# Parabolic grain growth through neutral and charged vacancies

## Statement

Let $L$ be the mean grain size of polycrystalline silicon during an isothermal anneal, with $L=L_0$ at $t=0$. Boundary curvature drives the growth, and atoms cross a boundary by jumping into neutral or singly negative vacancies. At constant electron concentration $n$,

$$L^2-L_0^2=K_i\,t\;\frac{1+b\,n/n_i}{1+b}.$$

Here $n_i$ is the intrinsic electron concentration at the anneal temperature and $K_i$ is the growth constant at $n=n_i$. The number $b$ is the contribution of negative vacancies to boundary motion divided by that of neutral vacancies, both taken at $n=n_i$. The last fraction is the doping factor

$$g(u)=\frac{1+bu}{1+b},\qquad u=\frac{n}{n_i}.$$

It equals 1 at $u=1$ and rises linearly with $u$, with slope $b/(1+b)$. As $u\to0$ it tends to $1/(1+b)$, the share of the neutral vacancies in intrinsic growth.

The smallest model below has two sites facing each other across a boundary and two vacancy charge states. For dilute vacancies it gives this law at every strength of the driving force. The general statement holds to first order in the driving force.

## Premises and conventions

1. Electrons obey Boltzmann statistics, so $n=n_i\exp[(E_F-E_i)/k_BT]$, where $E_F$ is the Fermi level and $E_i$ its intrinsic position. The bands are flat up to the boundary, so the same $n$ applies there.
2. Vacancies are dilute and in equilibrium with the crystal and with the electrons. Their formation free energy in the neutral state, and their acceptor level relative to $E_i$, do not depend on doping.
3. The boundary energy per area $\gamma$, the atomic volume $\Omega$ and the jump frequencies do not depend on doping.
4. The grain structure stays similar to itself. The driving pressure is $P=\alpha\gamma/L$ and the mean size grows as $dL/dt=\beta v$, where $v$ is the boundary velocity and $\alpha,\beta$ are constant positive numbers.
5. No other force, such as drag by solute or by film surfaces, acts on the boundary.

An atom that passes from the shrinking to the growing grain lowers the free energy by $\Omega P$. In units of $k_BT$ the drive is

$$x=\frac{\Omega P}{k_BT}=\frac{\ell}{L},\qquad \ell=\frac{\alpha\gamma\Omega}{k_BT}.$$

## The smallest model

Site A belongs to the shrinking grain and site B to the growing grain. Each site is filled, holds a neutral vacancy, or holds a negative vacancy. Relative to a filled site, the two vacancy states have the weights

$$z_0,\qquad z_-=z_0\,r\,u,\qquad r=\frac{g_-}{g_0}\,e^{-(E_A-E_i)/k_BT}.$$

$E_A$ is the acceptor level of the vacancy and $g_-/g_0$ the ratio of degeneracies. An atom facing a vacancy of charge state $c$ moves across with frequency parameter $w_c$. Between the two sites its free energy falls linearly by $k_BT\,x$. Each net transfer per boundary site advances the boundary by $\delta$.

The solution of the model is

$$L^2-L_0^2=2\beta\delta\ell\,(z_0w_0+z_-w_-)\,t,$$

$$b=r\,\frac{w_-}{w_0},\qquad K_i=2\beta\delta\ell\,z_0w_0(1+b).$$

Thus $r$ counts vacancies, while $b$ counts vacancies weighted by their jump frequencies. The two agree when $w_-=w_0$.

## Numbers for a phosphorus-doped film

The model film is annealed at 1000 °C, which is 1273.15 K. It contains 4 × 10¹⁹ cm⁻³ ionised phosphorus donors and starts with $L_0=$ 50 nm. All parameters in the following table are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| intrinsic concentration $n_i$ | 10¹⁹ cm⁻³ |
| acceptor level $E_A-E_i$ | 0.1 eV |
| degeneracy ratio $g_-/g_0$ | 2 |
| neutral vacancy weight $z_0$ | 10⁻⁶ |
| neutral jump frequency $w_0$ | 10⁷ s⁻¹ |
| frequency ratio $w_-/w_0$ | 0.5 |
| boundary energy $\gamma$ | 1 J/m² |
| atomic volume $\Omega$ | 0.02 nm³ |
| advance per transfer $\delta$ | 0.25 nm |
| geometric numbers $\alpha$ and $\beta$ | 2 and 1 |

Charge balance between donors, electrons and holes reads $n-n_i^2/n=N_D$, whose positive root is

$$n=\frac{N_D}{2}+\sqrt{\frac{N_D^2}{4}+n_i^2}.$$

It gives $n=$ 4.24 × 10¹⁹ cm⁻³ and $u=$ 4.24. The Fermi level lies 0.158 eV above $E_i$. The vacancy ratio in intrinsic material is $r=$ 0.804, and the contribution ratio is $b=$ 0.402. The doping factor follows as

$$g=\frac{1+bu}{1+b},$$

with the value 1.93. The growth constants are $K_i=$ 16.0 nm²/s for intrinsic material and $gK_i=$ 30.8 nm²/s for the doped film.

| Time (s) | Intrinsic $L$ (nm) | Doped $L$ (nm) |
|---|---|---|
| 600 | 110 | 145 |
| 1800 | 177 | 241 |
| 3600 | 245 | 336 |

The two sites also show how the growth arises from opposed jumps. At the start the drive is $x=$ 0.0455. Per boundary site, 27.65 atoms per second pass from A to B and 26.42 pass back. The difference, 1.23 per second, moves the boundary at 0.308 nm/s.

## Proof for the smallest model

### Step 1: doping changes the number of negative vacancies

The weight of a neutral vacancy contains no Fermi level. Forming a negative vacancy takes one electron from a reservoir at $E_F$, so

$$\frac{z_-}{z_0}=\frac{g_-}{g_0}e^{-(E_A-E_F)/k_BT}
=r\,e^{(E_F-E_i)/k_BT}=r\,u.$$

A transfer needs an atom on one site and a vacancy on the other. For independent sites with partition sum $Z=1+z_0+z_-$, this pair has probability $z_c/Z^2$ for charge state $c$. To first order in the vacancy weights it is $z_c$. This is the dilute premise.

### Step 2: opposed jumps give a net rate linear in the drive

Let $s$ run from 0 at A to 1 at B. The free energy along the path is $-k_BT\,x\,s$. For an atom diffusing along the path with occupation density $p(s)$, the steady flux is

$$J=w_c\left(-\frac{dp}{ds}+x\,p\right).$$

Multiplication by $e^{-xs}$ turns this into

$$\frac{d}{ds}\left(p\,e^{-xs}\right)=-\frac{J}{w_c}e^{-xs}.$$

Integration from 0 to 1 uses $\int_0^1e^{-xs}ds=(1-e^{-x})/x$ and gives

$$J=\frac{w_cx}{1-e^{-x}}\,p_A-\frac{w_cx}{e^x-1}\,p_B.$$

The factors of $p_A$ and $p_B$ are the forward and backward rates. Their ratio is $e^x$, as detailed balance requires. Each grain holds the equilibrium vacancy weight of its own crystal, so $p_A=p_B=z_c$. Then

$$J=w_cz_c\,x\left[\frac{1}{1-e^{-x}}-\frac{1}{e^x-1}\right]=w_cz_c\,x,$$

because the bracket equals $(e^x-1)/(e^x-1)=1$. No expansion in $x$ has been made.

### Step 3: curvature turns the linear rate into a parabola

The fluxes through the two charge states add. With $S=z_0w_0+z_-w_-$ the boundary velocity is $v=\delta Sx$, and

$$\frac{dL}{dt}=\beta\delta S\,\frac{\ell}{L}
\quad\Longrightarrow\quad
\frac{d(L^2)}{dt}=2\beta\delta\ell S.$$

At constant $n$ the right side is constant, and integration gives the parabola. Inserting $z_-=z_0ru$ yields

$$S=z_0w_0\left(1+r\frac{w_-}{w_0}u\right)=z_0w_0(1+bu).$$

At $u=1$ the growth constant is $K_i=2\beta\delta\ell z_0w_0(1+b)$. Division of the two growth constants leaves $(1+bu)/(1+b)$, which completes the proof.

## Comparison with the general statement

### Many kinds of sites and any smooth jump rate

A boundary may contain several kinds of site pairs. Let a fraction $f_j$ be of kind $j$, with weights $z_{0j}$ and $z_{-j}=z_{0j}r_ju$ and frequencies $w_{0j}$ and $w_{-j}$. Let the forward rate along a path be any continuous function $k(x)$ with $k(0)=w$. Detailed balance fixes the backward rate as $k(x)e^{-x}$, so the net rate is

$$k(x)\left(1-e^{-x}\right)=w\,x+o(x).$$

To first order in $x$, step 3 applies with

$$S=\sum_jf_jz_{0j}w_{0j}+u\sum_jf_jz_{0j}r_jw_{-j}.$$

This is again a constant plus a term proportional to $u$. The general contribution ratio is

$$b=\frac{\sum_jf_jz_{0j}r_jw_{-j}}{\sum_jf_jz_{0j}w_{0j}}.$$

The stated law follows with this $b$. The two-site model is the case of one kind of pair, and its linear free-energy path removes the remainder $o(x)$.

### A path with a symmetric barrier

If the atom crosses a barrier midway between the sites, the rates are $w_ce^{x/2}$ and $w_ce^{-x/2}$, and the net rate is $2w_c\sinh(x/2)$. The series

$$\frac{\sinh y}{y}=1+\frac{y^2}{3!}+\frac{y^4}{5!}+\dots$$

has positive coefficients, so the ratio exceeds 1 and increases with $y>0$. Since $L\ge L_0$, the drive never exceeds $x_0=\ell/L_0$. The growth rate of $L^2$ therefore lies between the parabolic value and $q$ times that value, where

$$q=\frac{2\sinh(x_0/2)}{x_0}.$$

For the film above, $q-1=$ 8.63 × 10⁻⁵. The barrier path reaches the doped size listed for 1800 s earlier than the parabola does, by the fraction 1.22 × 10⁻⁵ of that time.

The doping factor survives this change of path. If both charge states share one function $f(x)$, then $dL/dt=\beta\delta S\,f(\ell/L)$ and the size depends on time through the product $St$ alone. Hence

$$L(t;n)=L(g\,t;n_i)$$

for equal $L_0$, even where the curve $L(t)$ is no parabola.

### Finite vacancy occupation

Keeping the full partition sum of step 1 multiplies the doping factor by $(Z_i/Z)^2$, with $Z_i=1+z_0(1+r)$ and $Z=1+z_0(1+ru)$. With the assumed weights this lowers $g$ by the fraction 5.20 × 10⁻⁶. The fraction vanishes as $z_0\to0$.

### Why the vacancy number must be free

Suppose the total number of vacancies were held at its intrinsic value instead. The neutral weight would then change from $z_0$ to $z_0(1+r)/(1+ru)$, and the doping factor would become

$$g_{\rm fixed}=\frac{(1+bu)(1+r)}{(1+b)(1+ru)}.$$

Its derivative with respect to $u$ has the sign of $b-r$, which is the sign of $w_--w_0$. With the assumed slower negative vacancy, $g_{\rm fixed}=$ 0.789, and donors would retard growth. In the equilibrium model the same jump frequencies give the acceleration 1.93. The acceleration thus comes from the added negative vacancies, which form while the neutral population stays constant.

Step 1, in which doping changes the number of negative vacancies, is illustrated by the doping factor plotted against the donor concentration $N_D$ at 1000 °C, with the assumed parameters of the table held fixed. With equilibrium vacancies the factor rises above 1, while with a fixed vacancy number it falls below 1. Most of either change over the plotted range occurs where $N_D$ exceeds $n_i$.

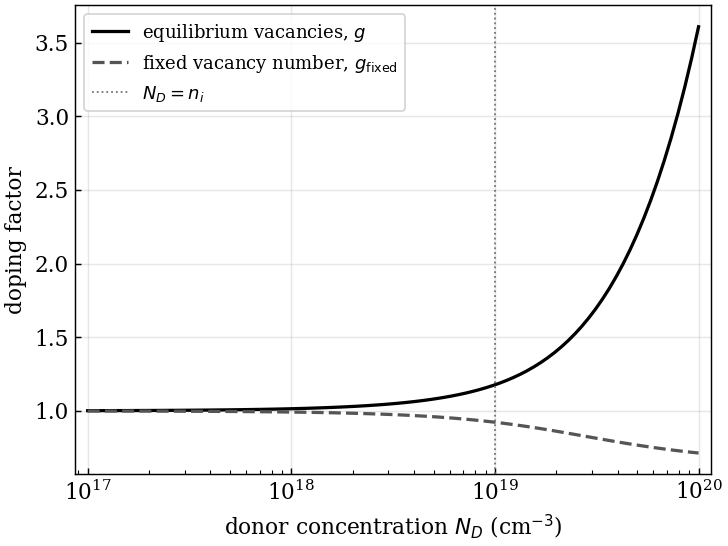

## Consequences for use

### Equal grain size in a shorter anneal

Since $L^2-L_0^2$ depends on $gt$, the doped film needs the time $t/g$ to reach the size that intrinsic material reaches in $t$. For $t=$ 1800 s this is 934 s.

### Electron concentration that changes with time

During an isothermal drive-in, $n$ may change while remaining uniform over the grains. If the vacancy populations follow $n$ at each instant, the differential equation of step 3 integrates to

$$L^2-L_0^2=\frac{K_i}{1+b}\left[t+b\int_0^t\frac{n(t')}{n_i}\,dt'\right].$$

The time average of $n$ therefore takes the place of the constant $n$.

### Finding $b$ from two films

Let two films with equal $L_0$ be annealed for the same time at the same temperature. One is intrinsic and ends at $L_i$; the other has known $u>1$ and ends at $L_d$. The ratio

$$y=\frac{L_d^2-L_0^2}{L_i^2-L_0^2}$$

equals $g$. Solving $y(1+b)=1+bu$ for $b$ gives

$$b=\frac{y-1}{u-y}.$$

A positive finite $b$ requires $1<y<u$.

**Example.** The initial size is 40 nm, and the final sizes are 100 nm for the intrinsic film and 130 nm for the doped film. The doped film has the value of $u$ computed above. Find $b$.

**Solution.** The size ratio is $y=$ 1.82. It lies between 1 and $u$, so the inversion applies and gives $b=$ 0.340. In intrinsic material the negative vacancies then carry the share $b/(1+b)=$ 0.254 of the boundary motion. In the doped film their share is $bu/(1+bu)=$ 0.590.